Thermoelastic strain pulse launched in an absorbing film

Problem

At t = 0 a light pulse instantly raises the temperature of a film by ΔT = T₀ exp(−z/h), where z is the depth and h the absorption length. Find the strain from the smallest set of modes, compare it with the solution for a general heating profile, and evaluate it for a model of an amorphous Ge film.

Premises

The film is an isotropic, linearly elastic, undamped half-space z > 0 with a free surface. Heating is laterally uniform, so there is no lateral strain. Thermal expansion is the sole source of stress. ΔT stays fixed for t > 0: heat does not diffuse, and strain does not change the temperature. The displacement u is positive into the film, the strain is η = ∂u/∂z, and tensile stress is positive. At t = 0 both u and ∂u/∂t vanish.

1. Equation of motion

Let E be Young's modulus, ν Poisson's ratio, b the linear expansion coefficient and ρ the density. Hooke's law without lateral strain gives the normal stress

σ = Mη − EbΔT/(1 − 2ν), with M = E(1 − ν)/[(1 + ν)(1 − 2ν)].

Therefore

σ = M[η − A exp(−z/h)], with A = bT₀(1 + ν)/(1 − ν). (1)

Newton's law is ρ ∂²u/∂t² = ∂σ/∂z, and the longitudinal sound speed is v = √(M/ρ). With x = z/h, τ = vt/h and U = u/(Ah), so that η/A = ∂U/∂x,

∂²U/∂τ² = ∂²U/∂x² + exp(−x). (2)

The free surface, σ = 0, requires ∂U/∂x = 1 at x = 0.

2. The two-mode model

At x = τ = 0 the surface condition demands η = A, while the initial condition demands η = 0. This jump travels along the characteristic x = τ. Two regions are thus needed, and we give each one time-dependent mode.

Ahead of the front (x > τ), put U = q(τ) exp(−x). Equation (2) becomes q″ = q + 1. With q(0) = q′(0) = 0 the solution is q = cosh τ − 1, so

η/A = exp(−x)(1 − cosh τ). (3)

Behind the front (x < τ), put

U = −exp(−x) + B exp(−τ) cosh x + C.

The first term is the static solution and meets the surface condition by itself. The second solves the source-free wave equation and has zero slope at x = 0. The constant C is a rigid shift.

The film does not tear, so U is continuous at x = τ. The terms −exp(−τ) on the two sides cancel, leaving

B exp(−τ) cosh τ + C = exp(−τ) cosh τ.

This holds for every τ if B = 1 and C = 0. Behind the front, then,

η/A = exp(−x) + exp(−τ) sinh x. (4)

Let δ denote the value just behind the front minus the value just ahead. Equations (3) and (4) give δη = A exp(−τ)(sinh τ + cosh τ) = A, and the displacements give δ(∂u/∂t) = −vA. Hence δσ = MA = −ρv δ(∂u/∂t), which is the momentum balance across the front. The two modes satisfy every condition of the problem.

3. Comparison with the general statement

For a profile ΔT = T₀f(x), the reduced stress s = σ/(MA) = η/A − f obeys ∂²s/∂τ² = ∂²s/∂x². Initially s = −f and ∂s/∂τ = 0, and s vanishes at the surface. Let F be the odd extension of f to negative arguments. D'Alembert's solution gives

η/A = f(x) − ½F(x + τ) − ½F(x − τ). (5)

For the exponential profile F(y) = sgn(y) exp(−|y|), and (5) becomes

η = A[exp(−z/h)(1 − ½ exp(−vt/h)) − ½ sgn(z − vt) exp(−|z − vt|/h)]. (6)

For x > τ the two moving terms of (5) add to −exp(−x) cosh τ, which reproduces (3). For x < τ they add to exp(−τ) sinh x, which reproduces (4). The two-mode model and the general solution are identical on both sides of the front.

Equation (5) uses initial data no deeper than z + vt. The result therefore also holds in a film of finite thickness d wherever z + vt < d.

4. Consequences

As τ → ∞, (6) separates into the static expansion A exp(−z/h) and the travelling pulse

ηₚ = −(A/2) sgn(z − vt) exp(−|z − vt|/h).

The pulse is bipolar, with compression leading, extremes ∓A/2 and zero area. The surface moves outward:

u(0, t) = −Ah[1 − exp(−vt/h)].

The acoustic energy per area is W = ∫[σ²/(2M) + ρ(∂u/∂t)²/2] dz. Adding the regions behind and ahead of the front gives

W = (MA²h/4) exp(−2τ)(sinh 2τ + cosh 2τ) = MA²h/4.

This constant equals M∫ηₚ² dz taken over the whole pulse, so the departing pulse carries all of W.

5. Numbers

The model film has the assumed parameters E = 100 GPa, ν = 0.25, ρ = 5000 kg/m³, b = 6.0 × 10⁻⁶ K⁻¹ and h = 20 nm. Take T₀ = 50 K and d = 300 nm. The results belong to this model and are not measured properties of amorphous Ge.

Longitudinal modulus: M = 120 GPa
Sound speed: v = 4900 m/s
Strain scale: A = 5.00 × 10⁻⁴
Time scale: h/v = 4.08 ps
Initial compressive stress just below the surface: MA = 60 MPa
Final outward surface displacement: Ah = 10 pm
Acoustic energy: W = 1.50 × 10⁻⁴ J/m²

At τ = 3, or t = 12.2 ps, the front lies at z = 60 nm. All depths in the table satisfy z + vt < d.

z/h ; η/A from (3), (4) ; η/A from (6) ; σ in MPa
0 ; 1.000 ; 1.000 ; 0
1 ; 0.426 ; 0.426 ; 3.5
2 ; 0.316 ; 0.316 ; 10.8
3, just behind ; 0.549 ; 0.549 ; 29.9
3, just ahead ; -0.451 ; -0.451 ; -30.1
4 ; -0.166 ; -0.166 ; -11.1
5 ; -0.061 ; -0.061 ; -4.1

The two strain columns agree. The normal stress is tensile between the surface and the front and compressive ahead of it, and across the front the strain jumps by A.

What shape does the strain have as the pulse leaves the heated layer? The plot shows (6) against depth at τ = 3, with the two-mode values of the table as points; the pair at the front marks the exact limits, η/A = 0.549 just behind and -0.451 just ahead. The gap between the strain and the static expansion exp(−z/h) is the reduced stress σ/(MA), which vanishes at the surface, grows in tension up to the front and there switches to a compression that decays with depth.

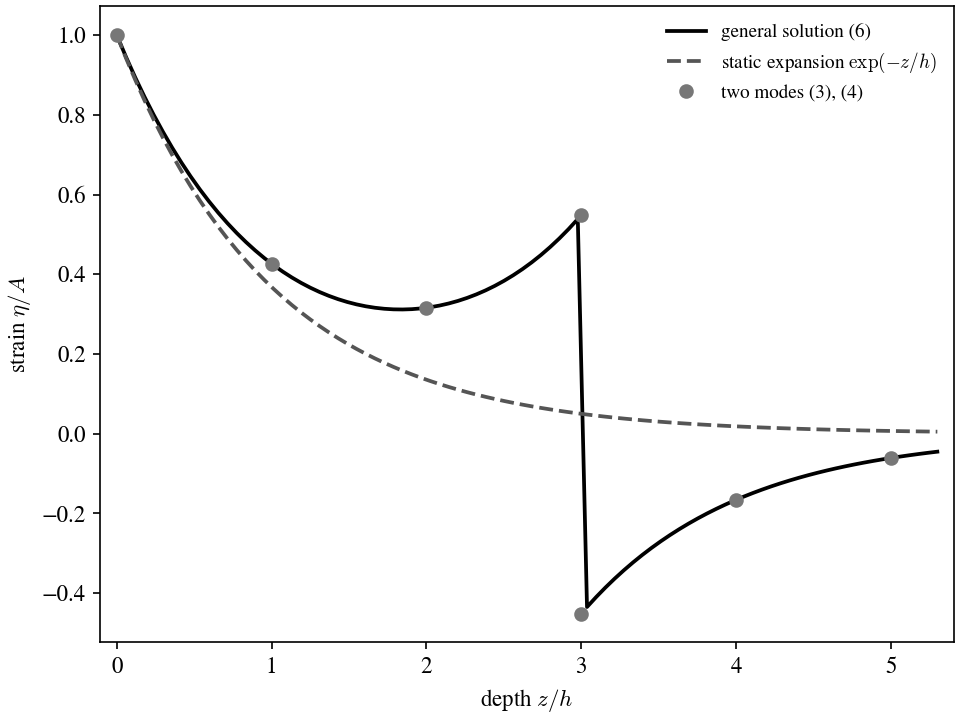

